# Induced voltage between two floating coplanar strips

## Statement

Two long, thin conducting strips lie in the plane $y=0$ and occupy $a<|x|<b$. They are electrically isolated, each has zero net charge, and a uniform static field $E_0$ is applied along $+x$, across the gap. The potential of the left strip minus that of the right strip is

$$
V=\varphi_L-\varphi_R=\frac{\pi E_0 b}{K(k')},\qquad k'^2=1-\frac{a^2}{b^2}.
$$

When the gap is narrow, $a/b\to0$,

$$
V\simeq\frac{\pi E_0 b}{\ln(4b/a)},
$$

in the sense that the ratio of the two sides tends to 1. The voltage is the same whether the strips are surrounded by one uniform medium or lie on the flat face of an insulating half-space.

## Premises and conventions

1. The strips are infinitely long in the third direction, have zero thickness and are perfect conductors, so each is an equipotential.
2. The half-space $y>0$ has uniform permittivity $\varepsilon_1$ and the half-space $y<0$ has uniform permittivity $\varepsilon_2$. The strips carry the only free charge.
3. The net charge of each strip is zero.
4. Far away the field is $E_0\hat{\mathbf x}$ in both half-spaces, and the disturbance made by the strips falls at least as fast as $1/r^2$.
5. At a small distance $\rho$ from a strip edge the field grows no faster than $\rho^{-1/2}$.

The complete elliptic integrals are written with the modulus as argument:

$$
K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad
\mathcal E(k)=\int_0^{\pi/2}\sqrt{1-k^2\sin^2\theta}\,d\theta .
$$

Further, $k=a/b$, so that $k^2+k'^2=1$. The abbreviations $K=K(k)$, $K'=K(k')$, $\mathcal E=\mathcal E(k)$ and $\mathcal E'=\mathcal E(k')$ are used; the prime is not a derivative.

The proof writes down a field, checks that it meets all the premises, shows that no other field does, and integrates it across the gap.

## Step 1: the field

Let $z=x+iy$ and $f=E_x-iE_y$. If $f$ is an analytic function of $z$, the Cauchy–Riemann equations give

$$
\frac{\partial E_x}{\partial x}+\frac{\partial E_y}{\partial y}=0,\qquad
\frac{\partial E_y}{\partial x}-\frac{\partial E_x}{\partial y}=0,
$$

which are the equations of a static field in a charge-free uniform medium. Define

$$
R(z)=\sqrt{(z^2-a^2)(z^2-b^2)},
$$

with branch cuts along the two strips and $R/z^2\to1$ at infinity. The proposed field is

$$
f(z)=E_0\,\frac{z^2-c^2}{R(z)},
$$

where $c$ is a real length still to be found.

**Values of $R$ on the axis.** For $x>b$, $R$ is positive. Moving left just above the axis, the factor $z-b$ acquires the phase $\pi$ at $x=b$, and its square root the factor $i$. The same happens to $z-a$ at $x=a$ and to $z+a$ at $x=-a$. With the positive roots

$$
S(x)=\sqrt{(x^2-a^2)(b^2-x^2)},\qquad T(x)=\sqrt{(a^2-x^2)(b^2-x^2)},
$$

this gives

- right strip, upper face: $R=iS$;
- gap: $R=-T$;
- left strip, upper face: $R=-iS$.

On the lower faces $R$ has the complex conjugate values. In the gap and outside the strips $R$ is real, so the values from above and below agree there.

**Conditions on the strips.** On both faces $f$ is imaginary, hence $E_x=0$ and each strip is an equipotential. On the upper face of the right strip $f=-iE_0(x^2-c^2)/S$, so

$$
E_y(x,0^+)=E_0\,\frac{x^2-c^2}{S(x)},\qquad a<x<b.
$$

On the lower face $E_y$ has the opposite sign. The left strip has $E_y(x,0^+)=-E_0(x^2-c^2)/S(x)$.

**Conditions at the interface.** On $y=0$ outside the strips, $f$ is real and continuous. Thus $E_x$ is continuous and $E_y=0$ on both sides. The normal displacement is zero on both sides, so it is continuous for any $\varepsilon_1$ and $\varepsilon_2$.

**Condition far away.** Expansion of the root gives

$$
f(z)=E_0\left[1+\frac{\tfrac12(a^2+b^2)-c^2}{z^2}+O(z^{-4})\right],
$$

which meets premise 4. At each edge $R$ vanishes as $\rho^{1/2}$, which meets premise 5.

**Existence of a potential.** The circulation of the field around a strip can be evaluated on a contour that hugs its two faces. There $E_x=0$, and small circles around the edges contribute $O(\rho^{1/2})\to0$. The circulation is zero, so the potential is single-valued.

## Step 2: neutrality fixes $c$

The charge per unit length of the right strip is the jump of normal displacement, integrated over the width:

$$
\lambda_R=\int_a^b\left[\varepsilon_1E_y(x,0^+)-\varepsilon_2E_y(x,0^-)\right]dx
=(\varepsilon_1+\varepsilon_2)E_0\int_a^b\frac{x^2-c^2}{S(x)}\,dx .
$$

Neutrality requires the last integral to vanish. Substitute

$$
x=b\sqrt{1-k'^2\sin^2\theta}.
$$

The ends $x=b$ and $x=a$ correspond to $\theta=0$ and $\theta=\pi/2$. Since $a^2=b^2(1-k'^2)$,

$$
b^2-x^2=b^2k'^2\sin^2\theta,\qquad x^2-a^2=b^2k'^2\cos^2\theta,
$$

and therefore $S=b^2k'^2\sin\theta\cos\theta$. Differentiation of the substitution gives

$$
dx=-\frac{b\,k'^2\sin\theta\cos\theta}{\sqrt{1-k'^2\sin^2\theta}}\,d\theta,
\qquad
\frac{dx}{S}=-\frac{d\theta}{b\sqrt{1-k'^2\sin^2\theta}} .
$$

The minus sign is absorbed by exchanging the limits, so

$$
\int_a^b\frac{dx}{S}=\frac{K'}{b},\qquad
\int_a^b\frac{x^2\,dx}{S}=b\,\mathcal E'.
$$

Neutrality thus gives

$$
c^2=b^2\,\frac{\mathcal E'}{K'} .
$$

This is the average of $x^2$ over the strip with the positive weight $1/S$, so $a<c<b$. The induced charge on the right strip is negative for $x<c$ and positive for $x>c$. The left strip has the opposite charge density at the mirrored position and is neutral as well.

## Step 3: no other field meets the premises

Suppose two fields meet the premises, and let $u$ be the difference of their potentials. Then:

- $u$ has constant values $u_R$ and $u_L$ on the strips;
- the displacement flux belonging to $u$ out of each strip is zero;
- $\nabla u=O(r^{-2})$ far away and $\nabla u=O(\rho^{-1/2})$ at the edges, so $u$ is bounded.

In each half-space $\nabla\cdot(\varepsilon u\nabla u)=\varepsilon|\nabla u|^2$. Integrate this over a large disc of radius $r$, leaving out small discs of radius $\rho$ around the edges, and apply the divergence theorem. The boundary terms behave as follows.

- On the interface outside the strips, the terms from above and below cancel, because $u$ and $\varepsilon\,\partial u/\partial y$ are continuous.
- On each strip, $u$ is constant and comes out of the integral. What remains is the flux out of the strip, which tends to zero as $\rho\to0$.
- The large circle contributes $O(r\cdot r^{-2})\to0$.
- The small circles contribute $O(\rho\cdot\rho^{-1/2})\to0$.

Hence $\int\varepsilon|\nabla u|^2\,dA=0$. With positive permittivities, $\nabla u=0$ everywhere, and the two fields are identical. The field of Step 1, with $c$ from Step 2, is the solution.

## Step 4: the voltage

In the gap $R=-T$, so

$$
E_x(x,0)=E_0\,\frac{c^2-x^2}{T(x)},\qquad |x|<a .
$$

This is positive, because $c>a$. As the field points from higher to lower potential,

$$
V=\int_{-a}^{a}E_x\,dx=2E_0\int_0^a\frac{c^2-x^2}{T(x)}\,dx .
$$

Put $x=a\sin\theta$. Then $dx=a\cos\theta\,d\theta$ and $T=ab\cos\theta\sqrt{1-k^2\sin^2\theta}$, so

$$
\int_0^a\frac{dx}{T}=\frac1b\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}}=\frac Kb .
$$

For the second integral use $a^2=b^2k^2$ and $k^2\sin^2\theta=1-(1-k^2\sin^2\theta)$:

$$
\int_0^a\frac{x^2\,dx}{T}
=b\int_0^{\pi/2}\frac{k^2\sin^2\theta}{\sqrt{1-k^2\sin^2\theta}}\,d\theta
=b\,(K-\mathcal E).
$$

Inserting both integrals and $c^2=b^2\mathcal E'/K'$ gives

$$
V=2E_0b\left[\frac{\mathcal E'K}{K'}-K+\mathcal E\right]
=\frac{2E_0b}{K'}\left[\mathcal E'K+\mathcal EK'-KK'\right].
$$

Legendre's relation for complementary moduli, $0<k<1$, states that the last bracket equals $\pi/2$. Therefore

$$
V=\frac{\pi E_0b}{K(k')} .
$$

The permittivities have dropped out: they multiply the charge of a strip, but not the condition that this charge is zero.

## Step 5: the narrow gap

The first integral of Step 2, written with $t=x/b$, is

$$
K'=\int_k^1\frac{dt}{\sqrt{(t^2-k^2)(1-t^2)}} .
$$

The substitution $t\to k/t$ leaves the integrand together with its differential unchanged, apart from the sign that reverses the limits, and exchanges the intervals $(k,\sqrt k)$ and $(\sqrt k,1)$. The two intervals contribute equally:

$$
K'=2\int_{\sqrt k}^1\frac{dt}{\sqrt{(t^2-k^2)(1-t^2)}} .
$$

On this range $t^2\ge k$, hence $k^2/t^2\le k$ and

$$
(1-k)\,t^2\le t^2-k^2<t^2 .
$$

The remaining elementary integral follows from

$$
\frac{d}{dt}\left[-\ln\frac{1+\sqrt{1-t^2}}{t}\right]=\frac1{t\sqrt{1-t^2}} .
$$

With the definition

$$
L=2\int_{\sqrt k}^1\frac{dt}{t\sqrt{1-t^2}}=2\ln\frac{1+\sqrt{1-k}}{\sqrt k},
$$

the inequalities give the bracket

$$
L<K'<\frac{L}{\sqrt{1-k}} .
$$

As $k\to0$,

$$
L-\ln\frac4k=2\ln\frac{1+\sqrt{1-k}}2\to0 .
$$

The width of the bracket is

$$
L\left(\frac1{\sqrt{1-k}}-1\right)=\frac{kL}{\sqrt{1-k}\,\left(1+\sqrt{1-k}\right)}\to0,
$$

because $L\le\ln(4/k)$ and $k\ln(4/k)\to0$. Consequently $K'-\ln(4/k)\to0$. Since $\ln(4/k)\to\infty$, the ratio $K'/\ln(4/k)$ tends to 1, and

$$
\frac{V}{\pi E_0b/\ln(4b/a)}\to1 .
$$

At fixed $b$ and $E_0$ the voltage itself goes to zero, but logarithmically. The mean gap field

$$
\bar E=\frac{V}{2a}=\frac{\pi E_0}{2kK'}
$$

grows without bound, because $kK'\to0$. The field at the centre of the gap follows from Step 4 with $x=0$:

$$
E_x(0,0)=E_0\frac{c^2}{ab}=E_0\,\frac{\mathcal E'}{kK'} .
$$

## A second route: the voltage as field times lever arm

The result also follows without Legendre's relation, from reciprocity. Place charges $+\lambda$ and $-\lambda$ per unit length on the right and left strips, with no applied field. The function $f_2=C/R(z)$, with real $C$, is imaginary on the strips, real elsewhere on the axis, and falls as $z^{-2}$. It is the field of this charged pair. By the values of $R$ in Step 1, the charge density on the right strip, summed over both faces, is

$$
\sigma_2(x)=(\varepsilon_1+\varepsilon_2)\frac{C}{S(x)},
$$

and the left strip has the opposite density at the mirrored position.

A line charge $\lambda_0$ on the interface has the potential

$$
-\frac{\lambda_0}{\pi(\varepsilon_1+\varepsilon_2)}\ln r
$$

up to a constant. Its field is radial, tangential to the interface, and has total displacement flux $\lambda_0$. This expression is symmetric in source point and field point. For the charge density $\sigma_s$ induced on the neutral strips, with potential $\varphi_s$, and the density $\sigma_2$, with potential $\varphi_2$, exchanging the order of integration gives

$$
\int\sigma_s\varphi_2\,dx=\int\sigma_2\varphi_s\,dx .
$$

The left side is zero, because $\varphi_2$ is constant on each strip and each strip has zero induced net charge. In the applied field the full potential is $-E_0x+\varphi_s$, so $\varphi_s=\varphi_R+E_0x$ on the right strip and $\varphi_s=\varphi_L+E_0x$ on the left. An additive constant in the potentials has no effect, as both charge distributions have zero total. The right side becomes

$$
\lambda(\varphi_R-\varphi_L)+E_0\int x\,\sigma_2\,dx=0,
\qquad\text{hence}\qquad V=E_0d,\quad d=\frac1\lambda\int x\,\sigma_2\,dx .
$$

The length $d$ is the distance between the centroids of the positive and negative charge on the charged pair. Both strips contribute equally to the integral, so

$$
d=\frac{2\int_a^bx\,dx/S}{\int_a^bdx/S}.
$$

The numerator is elementary:

$$
\int_a^b\frac{x\,dx}{S}
=\left[\frac12\arcsin\frac{2x^2-a^2-b^2}{b^2-a^2}\right]_a^b=\frac\pi2 .
$$

With $\int_a^bdx/S=K'/b$ from Step 2,

$$
d=\frac{\pi b}{K'},
$$

which reproduces $V=\pi E_0b/K'$. Because each centroid lies within its strip, $2a<d<2b$, and the voltage obeys

$$
2aE_0<V<2bE_0 .
$$

The lower bound is the applied field times the gap width. The upper bound is reached in the limit $a\to b$, where $k'\to0$ and $K'\to\pi/2$: the strips then shrink to two lines a distance $2b$ apart.

How narrow must the gap be for the narrow-gap form to serve in place of the full result? The plot shows both as $V/(E_0b)$ against $a/b$, together with the two bounds. The curves still lie close together at $a/b=1/2$ and separate clearly only as $a\to b$, where the narrow-gap form overshoots the upper bound while the full result meets it.

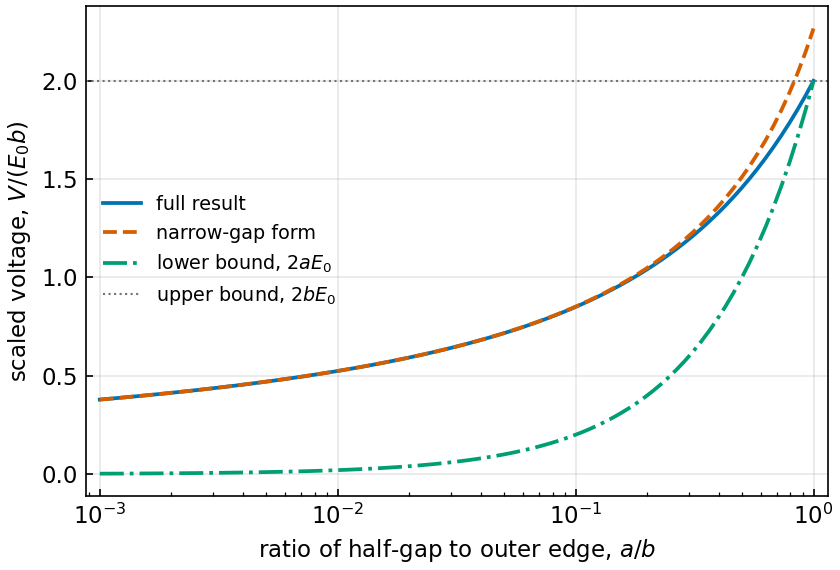

## Numerical illustration: chromium guard strips on a mask

Two floating chromium guard strips, each 5 mm wide, are separated by a gap of 10 µm. They are modelled as thin perfect conductors on an insulating half-space. A static field of 10000 V/m is prescribed parallel to the mask surface and across the gap. No material property of chromium enters the formula.

The half-gap is $a=$ 5 µm, and the outer edge lies at $b=$ 5.005 mm, the half-gap plus one strip width. These give $k=a/b=$ 9.99 × 10⁻⁴ and $K(k')=$ 8.295. The results are:

| Quantity | Formula | Value |
|---|---|---|
| Induced voltage | $\pi E_0b/K(k')$ | 19.0 V |
| Narrow-gap form | $\pi E_0b/\ln(4b/a)$ | 19.0 V |
| Applied field times gap | $2aE_0$ | 0.100 V |
| Mean gap field | $V/(2a)$ | 1.90 × 10⁶ V/m |
| Field at gap centre | $E_0c^2/(ab)$ | 1.21 × 10⁶ V/m |
| Position of charge reversal | $c=b\sqrt{\mathcal E'/K'}$ | 1.74 mm |

The narrow-gap form differs from the full result by a relative amount of 2.2 × 10⁻⁷. The induced voltage is 190 times the product of applied field and gap width. The lever arm $d=V/E_0$ is 1.90 mm: the strips collect potential difference over this length, and the whole of it appears across the 10 µm gap.